Dear colleague,

For your cold hydrogen atoms meeting the chemisorption barrier of a graphite stack, the passage probability $P$ vanishes at threshold. It vanishes as the energy $E$ if the far side lies level with the entrance, and as $\sqrt E$ if the far side lies lower. The thermal rate per unit gas density then falls as $T^{3/2}$ or as $T$. Here are two derivations, the thermal averages, and numbers for a model barrier.

## The model and its conventions

An atom of mass $m$ moves along the surface normal $x$, towards positive $x$. The real potential is $V=0$ for $x<0$, bounded and piecewise continuous for $0\le x\le d$, and $V=-\Delta$ for $x>d$, with $\Delta\ge0$. The atom enters and leaves with wave numbers

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad q=\frac{\sqrt{2m(E+\Delta)}}{\hbar},\qquad q_0=\frac{\sqrt{2m\Delta}}{\hbar}.$$

An outgoing wave on the far side stands for chemisorption without return. In the thermoneutral case, $\Delta=0$, I take $V\ge0$ with $V>0$ on some interval. In the exothermic case, $\Delta>0$, $V$ may have either sign between $0$ and $d$. With $U(x)=2m(V-E)/\hbar^2$ the wave equation is $\psi''=U\psi$. The claim is

$$\lim_{E\to0^+}\frac{P}{kq}=\Lambda^2,\qquad 0<\Lambda^2<\infty. \tag{1}$$

## First derivation: carrying the wave across

The equation is linear, so a real matrix carries $\psi$ and $\psi'$ across the barrier:

$$\begin{pmatrix}\psi(d)\\ \psi'(d)\end{pmatrix}=\begin{pmatrix}A&B\\ C&D\end{pmatrix}\begin{pmatrix}\psi(0)\\ \psi'(0)\end{pmatrix},\qquad AD-BC=1.$$

The determinant is 1 because the Wronskian of two solutions is constant. On the left $\psi=e^{ikx}+re^{-ikx}$, and on the right $\psi=te^{iq(x-d)}$. Inverting the matrix gives

$$1+r=(D-iqB)\,t,\qquad ik(1-r)=(-C+iqA)\,t.$$

Divide the second equation by $ik$ and add the first:

$$t=\frac{2k}{qA+kD+i(C-kqB)}.$$

The transmitted flux divided by the incident flux is $P=(q/k)|t|^2$, hence

$$P=\frac{4kq}{(qA+kD)^2+(C-kqB)^2}. \tag{2}$$

The four entries are continuous in $E$, since the coefficient of the linear equation is. Let a subscript 0 mark their values at $E=0$. Then

$$\Lambda^2=\frac{4}{q_0^2A_0^2+C_0^2}. \tag{3}$$

The denominator must not vanish.

- **Exothermic.** $A_0$ and $C_0$ cannot both be zero, because $A_0D_0-B_0C_0=1$. With $q_0>0$ the denominator is positive.
- **Thermoneutral.** Now $q_0=0$, and $C_0=u'(d)$ for the solution with $u(0)=1$, $u'(0)=0$ at $E=0$. Since $U\ge0$, $u$ starts at 1 and bends upwards or runs straight, so $u\ge1$. Therefore $C_0=\int_0^dUu\,dx>0$.

This proves (1).

## Second derivation: following the logarithmic derivative

Start on the far side and follow $y=\psi'/\psi=a+ib$ backwards. It obeys

$$y'=U-y^2,\qquad y(d)=iq.$$

The imaginary part of this equation is $b'=-2ab$, so

$$b(0)=q\exp\!\left(2\int_0^d a\,dx\right). \tag{4}$$

At the entrance $y(0)=ik(1-r)/(1+r)$, which gives $r=[ik-y(0)]/[ik+y(0)]$. Flux conservation gives $P=1-|r|^2$, and with (4)

$$P=\frac{4k\,b(0)}{a(0)^2+[k+b(0)]^2}=\frac{4kq\,\exp\!\left(2\int_0^d a\,dx\right)}{a(0)^2+[k+b(0)]^2}. \tag{5}$$

It remains to show that $y$ has a finite, nonzero limit at the entrance.

**Exothermic.** Let $s=d-x$, choose any fixed wave number $c>0$, and define $G=(c^2+a^2+b^2)/b$. From $da/ds=a^2-b^2-U$ and $db/ds=2ab$ follows

$$\frac{dG}{ds}=-\frac{2a(U+c^2)}{b},\qquad \left|\frac{dG}{ds}\right|\le\frac{|U+c^2|}{c}\,G,$$

because $2c|a|\le c^2+a^2$. So $G$ stays bounded across the finite barrier. Since $b\le G$, $b\ge c^2/G$ and $a^2\le bG$, $y$ stays bounded and $b$ stays above a positive bound. The solution then depends continuously on $E$ down to $E=0$, where $b(0)>0$.

**Thermoneutral.** At $E=0$ the starting value is zero and $y=\eta$ is real, with $d\eta/ds=\eta^2-U$. Let $\kappa_m^2$ be the largest value of $U$ at $E=0$. The constants $0$ and $-\kappa_m$ are an upper and a lower solution, so the comparison theorem for first-order equations gives $-\kappa_m\le\eta\le0$. Integration then yields

$$\eta(0)=-\int_0^dU(x)\exp\!\left(\int_0^x\eta\,dx'\right)dx<0.$$

This bounded solution is the limit of $y$ as $E\to0$, by continuous dependence on the starting value and on $E$.

In both cases (5) gives, with $a$ and $y$ taken at $E=0$,

$$\Lambda^2=\frac{4\exp\!\left(2\int_0^da\,dx\right)}{|y(0)|^2}. \tag{6}$$

The two values agree. The solution with $\varphi(d)=1$, $\varphi'(d)=iq_0$ has $|\varphi(0)|^2=\exp(-2\int_0^d a\,dx)$, so (6) equals $4/|\varphi'(0)|^2$. The inverse matrix gives $\varphi'(0)=-C_0+iq_0A_0$, which is (3).

## What WKB does at threshold

The WKB probability used here is

$$P_W=\exp\!\left(-2\int_{V>E}\frac{\sqrt{2m(V-E)}}{\hbar}\,dx\right).$$

For a bounded barrier of finite width the exponent stays finite as $E\to0$, so $P_W$ tends to a positive number. Equation (5) shows what is missing. Replacing $a$ by $-\sqrt{2m(V-E)}/\hbar$ where $V>E$, and by zero elsewhere, turns the exponential in (5) into $P_W$. The factor $kq$ in front has no counterpart in $P_W$.

## From probability to rate

Let the gas be Maxwellian at temperature $T$. The number of passages per unit area and time, divided by the gas density, is

$$K_1=\langle vP\rangle=\int_0^\infty vP\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{1}{\sqrt{2\pi mk_BT}}\int_0^\infty P(E)\,e^{-E/k_BT}\,dE.$$

The average counts atoms moving towards the surface, while the distribution is normalised over both directions. By (1) and $P\le1$, the ratio $P/E$ (thermoneutral) or $P/\sqrt E$ (exothermic) is bounded for all $E>0$. Dominated convergence therefore lets the threshold law be inserted as $T\to0$:

$$K_1\to\frac{2m\Lambda^2k_BT}{\hbar^2}\sqrt{\frac{k_BT}{2\pi m}}\quad(\Delta=0),\qquad K_1\to\frac{\Lambda^2q_0\,k_BT}{2\hbar}\quad(\Delta>0). \tag{7}$$

A flat surface calls for $K_1$. For a compact, isotropic and very heavy target, the s-wave function $r\psi$ obeys the same one-dimensional equation. I let the entrance be $r=R-x$ with $x<0$, and let the path continue at $x>0$ into the exit channel. The s-wave part of a plane wave is $\sin(kr)/(kr)$, whose incoming half carries the flux $v\pi/k^2$. So $\sigma=\pi P/k^2$, and the three-dimensional Maxwell average is

$$K_3=\langle v\sigma\rangle=\frac{h^2}{2\pi mk_BT}\,K_1.$$

In the exothermic case this tends to a constant:

$$K_3\to\frac{\pi\hbar\Lambda^2q_0}{m}. \tag{8}$$

The powers of $T$ as $T\to0$ are:

| Probability | $K_1$ | $K_3$, s-wave |
|---|---|---|
| thermoneutral, $P\propto E$ | $T^{3/2}$ | $T^{1/2}$ |
| exothermic, $P\propto\sqrt E$ | $T$ | constant |
| WKB, $P_W$ finite | $T^{1/2}$ | $T^{-1/2}$ |

## Numbers for a model barrier

Take a rectangular barrier with an assumed height $V_0$ of 0.2 eV and an assumed width $d$ of 0.5 Å. The exothermic case has an assumed drop $\Delta$ of 0.5 eV. The atomic mass is 1.008 amu. With $\kappa=\sqrt{2m(V_0-E)}/\hbar$ the matrix entries are

$$A=D=\cosh\kappa d,\qquad B=\frac{\sinh\kappa d}{\kappa},\qquad C=\kappa\sinh\kappa d.$$

At $E=0$, $\kappa d$ is 4.91. Equation (3) gives $\Lambda$ = 0.00300 Å for the thermoneutral case and $\Lambda^2q_0$ = 4.00 × 10⁻⁵ Å for the exothermic one.

Whereas $P_W$ levels off at a finite value towards threshold, the full $P$ from (2) keeps falling, more steeply in the thermoneutral case than in the exothermic one. The figure shows all three against $E$ for the barrier of height 0.2 eV and width 0.5 Å, with $\Delta=0$ for the thermoneutral curve and $\Delta$ = 0.5 eV for the exothermic one. Towards the upper end of the energy range the order is reversed, and WKB lies below both full results.

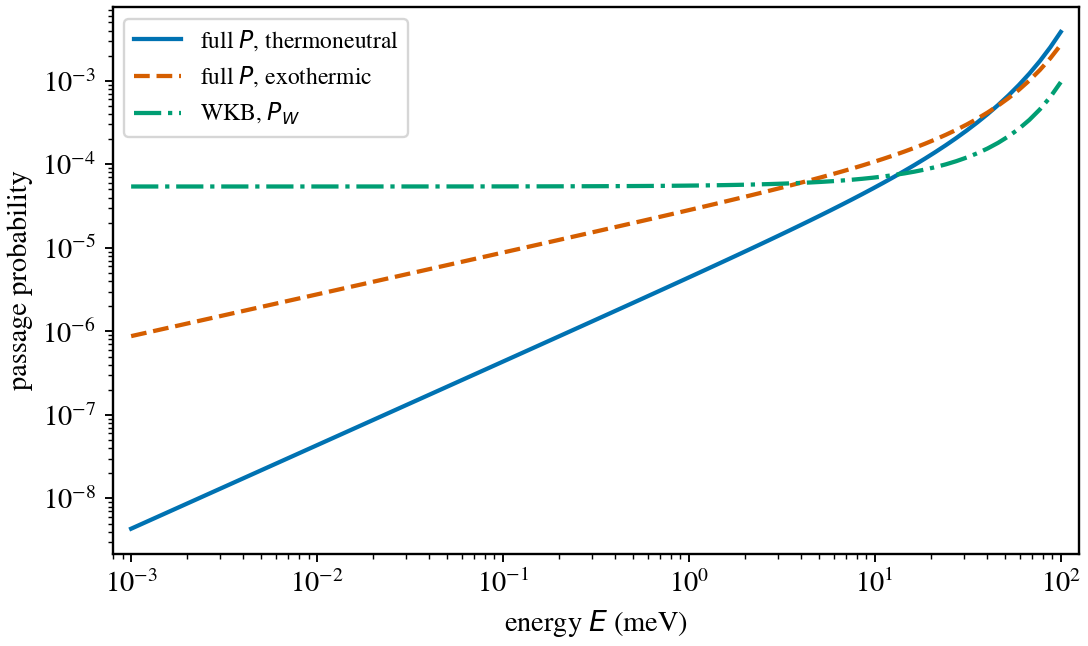

The next table uses the full $P(E)$ from (2), not its threshold form. I cut the thermal integral at $E=\varepsilon_ck_BT$ with $\varepsilon_c$ = 40. Since $P\le1$, this drops at most $k_BT\,e^{-\varepsilon_c}$ from the energy integral.

| $T$ (K) | $K_1$, thermoneutral (m/s) | $K_1$, exothermic (m/s) | $K_1$, WKB (m/s) |
|---|---|---|---|
| 0.1 | 4.29 × 10⁻⁷ | 2.62 × 10⁻⁵ | 6.22 × 10⁻⁴ |
| 1 | 1.36 × 10⁻⁵ | 2.62 × 10⁻⁴ | 0.00197 |
| 10 | 4.44 × 10⁻⁴ | 0.00269 | 0.00636 |

Between the first two temperatures the slopes $d\ln K_1/d\ln T$ are 1.50, 1.00 and 0.501, from left to right. In this model WKB lies above both full results at all three temperatures. At 0.1 K it is too large by a factor of 1450 in the thermoneutral case and 23.8 in the exothermic case.

To turn this into events on your surface, multiply $K_1$ by the gas density and the area $\sqrt3\,a_g^2/2$ of a surface cell. The lattice constant $a_g$ is 2.461 Å (compiled value, Wikipedia, 300 K), which I keep for the cold surface. At 1 K and a density of 10¹² cm⁻³, the exothermic model gives 1.38 × 10⁻⁵ passages per cell and second. For the compact target with the same barrier, (8) gives 7.91 × 10⁻¹⁶ cm³/s.

## What each route assumes

Both routes take a real potential that is constant outside a finite interval, and motion in one coordinate. The rates add a Maxwellian gas, and $K_3$ adds an isotropic, heavy target and the s-wave alone.

**The first route** uses linearity, the unit determinant and continuity in $E$. In the thermoneutral case it needs $C_0\ne0$, which $V\ge0$ guarantees. If a potential with attractive parts has $C_0=0$, then $C$, a power series in $E$, is of order $k^2$. Equation (2) then gives $P\to4/(A_0+D_0)^2$ with $A_0D_0=1$, a finite threshold value in place of the linear law.

**The second route** uses flux conservation and the first-order equation for $y$. Its exothermic part needs $q_0>0$ and a bounded $V$ of either sign. Its thermoneutral part uses $V\ge0$ twice: to keep $\eta$ finite, and to keep $\eta(0)$ away from zero.